# Gap radius and force around a particle under a chucked wafer

**Question.** A (111) silicon wafer, 675 µm thick and 75 mm in radius, is pressed onto a flat chuck by a uniform pressure of 20 kPa. A particle 5 µm high is trapped under its centre. How far from the particle does the wafer touch the chuck again, and what force does the particle carry? I would like to see where the formulas come from, including the condition that fixes the edge of the gap.

---

**Answer.** For a wafer of bending stiffness $D$, a particle of height $h$ and a pressure $p$, the lifted region is a disc of radius $a$, and the particle carries the force $F$:

$$a=\left(\frac{64Dh}{p}\right)^{1/4},\qquad F=\frac{\pi}{2}\,p\,a^2=4\pi\sqrt{Dhp}.$$

The derivation treats the wafer as a thin plate whose contact edge is unknown at the start. Three conditions at that edge fix the force, the radius and the shape together.

## 1. Premises and conventions

- The wafer is flat when unloaded, has uniform thickness $t$ and bends as a linear, thin, in-plane isotropic plate. Deflections are small: slopes are much less than 1, $h\ll t\ll a$, and stretching of the midplane is left out.
- The chuck is rigid, flat and frictionless. It can push the wafer up but cannot pull it down.
- The particle is rigid, and its contact with the wafer is treated as a point at $r=0$.
- The net downward load per area is $p$, the same over the gap and over the contact region. It is the pressure on the top face minus the gas pressure below, plus the wafer's weight per area.
- The height of the wafer's lower face above the chuck is $w(r)$, positive upwards, so $w(0)=h$. The force $F$ of the particle on the wafer is positive upwards. A prime means $d/dr$.
- The wafer radius is $R$, and $a<R$.

## 2. Bending moments

Let $z$ be the height above the midplane. Bending produces the radial and hoop strains

$$\varepsilon_r=-z\,w'',\qquad \varepsilon_\theta=-z\,\frac{w'}{r}.$$

Stresses on planes parallel to the faces are left out of Hooke's law. With in-plane Young's modulus $E$ and Poisson ratio $\nu$, the radial stress is then

$$\sigma_r=\frac{E}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_\theta),$$

and $\sigma_\theta$ follows by exchanging the indices. Define the moments per length as $M_r=-\int z\sigma_r\,dz$ and $M_\theta=-\int z\sigma_\theta\,dz$, taken from $-t/2$ to $t/2$. Since $\int z^2dz=t^3/12$,

$$M_r=D\left(w''+\nu\frac{w'}{r}\right),\quad M_\theta=D\left(\frac{w'}{r}+\nu w''\right),\quad D=\frac{Et^3}{12(1-\nu^2)}.$$

## 3. Equilibrium inside the gap

Apply the principle of virtual work: for any small virtual displacement $\delta w$, the change in bending energy equals the work of the external forces.

Choose $\delta w$ to vanish for $r\ge a$, so that the chuck does no work. Let $\delta w'$ also vanish near $r=0$ and near $r=a$, and be arbitrary in between. The change in bending energy is

$$\delta U=2\pi\int_0^a\left(rM_r\,\delta w''+M_\theta\,\delta w'\right)dr
=-2\pi\int_0^a\left[(rM_r)'-M_\theta\right]\delta w'\,dr,$$

where the first term was integrated by parts. Inserting the moments makes the terms in $\nu$ cancel:

$$(rM_r)'-M_\theta=D\left(rw'''+w''-\frac{w'}{r}\right)=D\,r\,L',\qquad L\equiv w''+\frac{w'}{r}.$$

The pressure does the work

$$-p\int_0^a2\pi r\,\delta w\,dr=p\int_0^a\pi r^2\,\delta w'\,dr,$$

because the boundary term $\pi r^2\delta w$ vanishes at both ends. The particle's force does the work

$$F\,\delta w(0)=-F\int_0^a\delta w'\,dr.$$

Equating the energy change to the total work for arbitrary $\delta w'$ gives

$$-2\pi D\,r\,L'=\pi r^2p-F
\quad\Longrightarrow\quad
L'=\frac{F}{2\pi Dr}-\frac{pr}{2D}.\tag{1}$$

## 4. Conditions at the edge of the gap

Beyond $r=a$ the wafer lies flat, with $w=0$. Three conditions follow at the edge.

1. **Height.** The wafer is unbroken, so $w(a)=0$.
2. **Slope.** A kink would concentrate a finite change of slope in zero width. The bending energy, which contains the square of the curvature, would then be infinite. Hence $w'(a)=0$.
3. **Moment.** Consider a narrow ring of the wafer around $r=a$. The chuck acts on it with normal forces, whose lever arms shrink to zero with the ring's width. They therefore supply no finite couple, and $M_r$ is continuous. Outside, $w=0$ gives $M_r=0$, so $M_r(a)=0$ inside as well. With $w'(a)=0$ this becomes $w''(a)=0$.

Conditions 2 and 3 together give $L(a)=0$. The third condition distinguishes a free contact edge from a plate clamped at a prescribed radius, and it determines $a$.

## 5. Solving for the force, the radius and the shape

Integrate (1) and use $L(a)=0$:

$$L=\frac{F}{2\pi D}\ln\frac ra+\frac{p}{4D}(a^2-r^2).$$

Since $rL=(rw')'$, a second integration gives

$$rw'=\frac{F}{2\pi D}\left(\frac{r^2}{2}\ln\frac ra-\frac{r^2}{4}\right)+\frac{p}{4D}\left(\frac{a^2r^2}{2}-\frac{r^4}{4}\right)+C.$$

A nonzero $C$ would make $w$ diverge as $C\ln r$ at the centre, contrary to $w(0)=h$. So $C=0$, and

$$w'=\frac{Fr}{4\pi D}\left(\ln\frac ra-\frac12\right)+\frac{pa^2r}{8D}-\frac{pr^3}{16D}.$$

**Force in terms of radius.** Setting $w'(a)=0$ gives

$$-\frac{Fa}{8\pi D}+\frac{pa^3}{16D}=0
\quad\Longrightarrow\quad F=\frac{\pi}{2}pa^2.\tag{2}$$

The particle carries half of the load $\pi a^2p$ that presses on the lifted disc.

**Radius in terms of height.** Put (2) into the slope and write $\rho=r/a$:

$$w'=\frac{pa^3}{16D}\,\rho\left(1-\rho^2+2\ln\rho\right).\tag{3}$$

The height drops from $h$ at the centre to zero at the edge, so

$$h=-\int_0^aw'\,dr=-\frac{pa^4}{16D}\int_0^1\left(\rho-\rho^3+2\rho\ln\rho\right)d\rho.$$

The three parts of the integral are $\tfrac12$, $-\tfrac14$ and $-\tfrac12$, with sum $-\tfrac14$. Therefore

$$h=\frac{pa^4}{64D}\quad\Longrightarrow\quad a=\left(\frac{64Dh}{p}\right)^{1/4}.\tag{4}$$

Substituting $a^2=8\sqrt{Dh/p}$ in (2) gives

$$F=\frac{\pi}{2}\,p\cdot8\sqrt{\frac{Dh}{p}}=4\pi\sqrt{Dhp}.\tag{5}$$

**Shape.** Integrating (3) inward from the edge, with (4), yields

$$w=h\left(1-\rho^4+4\rho^2\ln\rho\right),\qquad 0<\rho\le1,$$

and $w$ tends to $h$ as $\rho\to0$.

## 6. Why the lifted region is this disc

The calculation assumed a circular gap with contact everywhere outside it. That assumption must be compatible with a chuck that pushes but does not pull.

**The wafer does not enter the chuck.** For $0<\rho<1$, the inequality $\ln y<y-1$ with $y=\rho^2$ makes the bracket in (3) negative. The height therefore falls steadily from $h$ to zero and is positive throughout the gap.

**All reactions point upwards.** Outside the gap the flat wafer has no moments and no shear force, so the chuck's pressure there equals $p$. At $r=a$ there is also a line force $\lambda$ per length. Vertical balance of a disc reaching just beyond the edge gives

$$F+2\pi a\lambda=\pi a^2p\quad\Longrightarrow\quad\lambda=\frac{pa}{4}>0.$$

**No other admissible shape has an energy as low.** Let $v$ be any shape, circular or not, with $v\ge0$ everywhere and $v(0)\ge h$. Write $\eta=v-w$, and let $\Pi=U+p\int w\,dA$ be the bending energy plus the work done against the load. Since $U$ is quadratic, virtual work applied to the equilibrium shape $w$ gives

$$\Pi(v)-\Pi(w)=U(\eta)+F\,[v(0)-h]+\lambda\oint_{r=a}v\,ds+p\int_{r>a}v\,dA.$$

No term on the right is negative. For equality, each term must vanish. Then $v=0$ outside the disc, and $U(\eta)=0$. With $|\nu|<1$ the latter makes $\eta$ a linear function of position. Since $\eta$ is zero outside the disc, it is zero everywhere, and $v=w$.

This argument needs the circle to lie inside the wafer. For a central particle that means $a<R$. For a particle elsewhere, the same formulas hold if its distance from the wafer's edge exceeds $a$.

## 7. The force checked by energy

Raising the particle slowly by $dh$ does the work $F\,dh$, so $F=d\Pi/dh$. This gives the force by a separate route.

The bending energy per area is $\frac D2\left[L^2-2(1-\nu)w''w'/r\right]$. Over the disc, the second part integrates to $-\pi D(1-\nu)\left[w'^2\right]_0^a=0$, since the slope vanishes at both ends. From the shape,

$$L=\frac{16h}{a^2}\left(1-\rho^2+\ln\rho\right),$$

and hence

$$U=\frac{256\pi Dh^2}{a^2}\int_0^1\left(1-\rho^2+\ln\rho\right)^2\rho\,d\rho
=\frac{256\pi Dh^2}{24\,a^2}=\frac{4\pi}{3}\sqrt{Dp}\,h^{3/2}.$$

The work against the load is

$$p\int w\,dA=2\pi pha^2\int_0^1\left(1-\rho^4+4\rho^2\ln\rho\right)\rho\,d\rho
=\frac{\pi}{6}pha^2=\frac{4\pi}{3}\sqrt{Dp}\,h^{3/2}.$$

The sum is $\Pi=\frac{8\pi}{3}\sqrt{Dp}\,h^{3/2}$. Its derivative with respect to $h$ is $4\pi\sqrt{Dhp}$, in agreement with (5).

## 8. The bending stiffness of a (111) silicon wafer

The plate equations require in-plane isotropy. A cubic crystal cut parallel to (111) meets this requirement, as its elastic energy shows.

With the compliances $s_{11},s_{12},s_{44}$ and $S=s_{11}-s_{12}-s_{44}/2$, twice the elastic energy density in the cube axes is

$$2u=s_{12}(\operatorname{tr}\sigma)^2+\frac{s_{44}}{2}\sum_{ij}\sigma_{ij}^2+S\sum_i\sigma_{ii}^2.$$

The first two terms do not depend on the crystal's orientation. For the third, project the three cube axes onto the (111) plane. Each projection has length $\sqrt{2/3}$, and the directions are $120^\circ$ apart. For an in-plane stress with principal values $\sigma_1,\sigma_2$, this gives

$$\sigma_{ii}=\frac23\left(\frac{\sigma_1+\sigma_2}{2}+\frac{\sigma_1-\sigma_2}{2}\cos2\theta_i\right),$$

where $\theta_i$ is the angle between projection $i$ and the first principal direction. For such angles $\sum\cos2\theta_i=0$ and $\sum\cos^22\theta_i=\tfrac32$, so

$$\sum_i\sigma_{ii}^2=\frac{\sigma_1^2+\sigma_2^2}{2}+\frac{\sigma_1\sigma_2}{3}.$$

The principal directions have dropped out, which proves the isotropy. Comparison with $2u=(\sigma_1^2+\sigma_2^2-2\nu\sigma_1\sigma_2)/E$ yields

$$\frac1E=s_{11}-\frac S2,\qquad \nu=-E\left(s_{12}+\frac S6\right).$$

The compliances follow from the stiffnesses by inverting Hooke's law:

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}}.$$

## 9. Numbers for the wafer in the question

The compiled stiffnesses of silicon (Oses 2018, temperature not stated) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They give $E$ = 169 GPa and $\nu$ = 0.262 in the (111) plane. At a thickness of 675 µm the bending stiffness is $D$ = 4.65 N m.

For $h$ = 5 µm and $p$ = 20 kPa, equations (4) and (5) give

| Quantity | Value |
|---|---|
| Gap radius $a$ | 16.5 mm |
| Force on the particle $F$ | 8.57 N |
| Line force at the gap's edge $\lambda$ | 82.6 N/m |

The premises can be checked with the same numbers. The gap radius is smaller than the wafer radius of 75 mm. The ratios are $h/t$ = 0.0074 and $t/a$ = 0.041. The steepest slope lies where $w''=0$ inside the gap, at $\rho$ = 0.244, and equals 5.6 × 10⁻⁴ in magnitude.

The 5 µm particle thus holds the wafer off the chuck over a circle 33.0 mm across and carries 8.57 N, half of the load pressing on that circle.

The wafer comes down to the chuck without a kink, and a higher particle widens the gap far less than in proportion to its height. The curves show the height $w(r)$ of the wafer's lower face for particles 1, 5 and 10 µm high, with the thickness held at 675 µm and the pressure at 20 kPa.

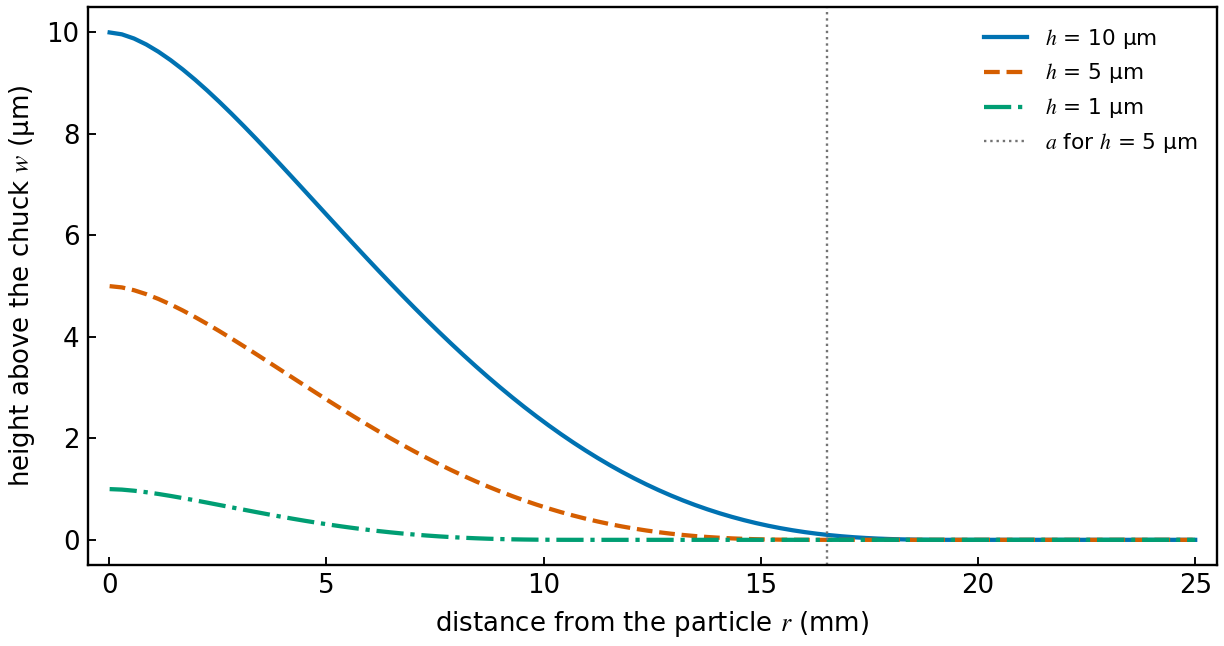

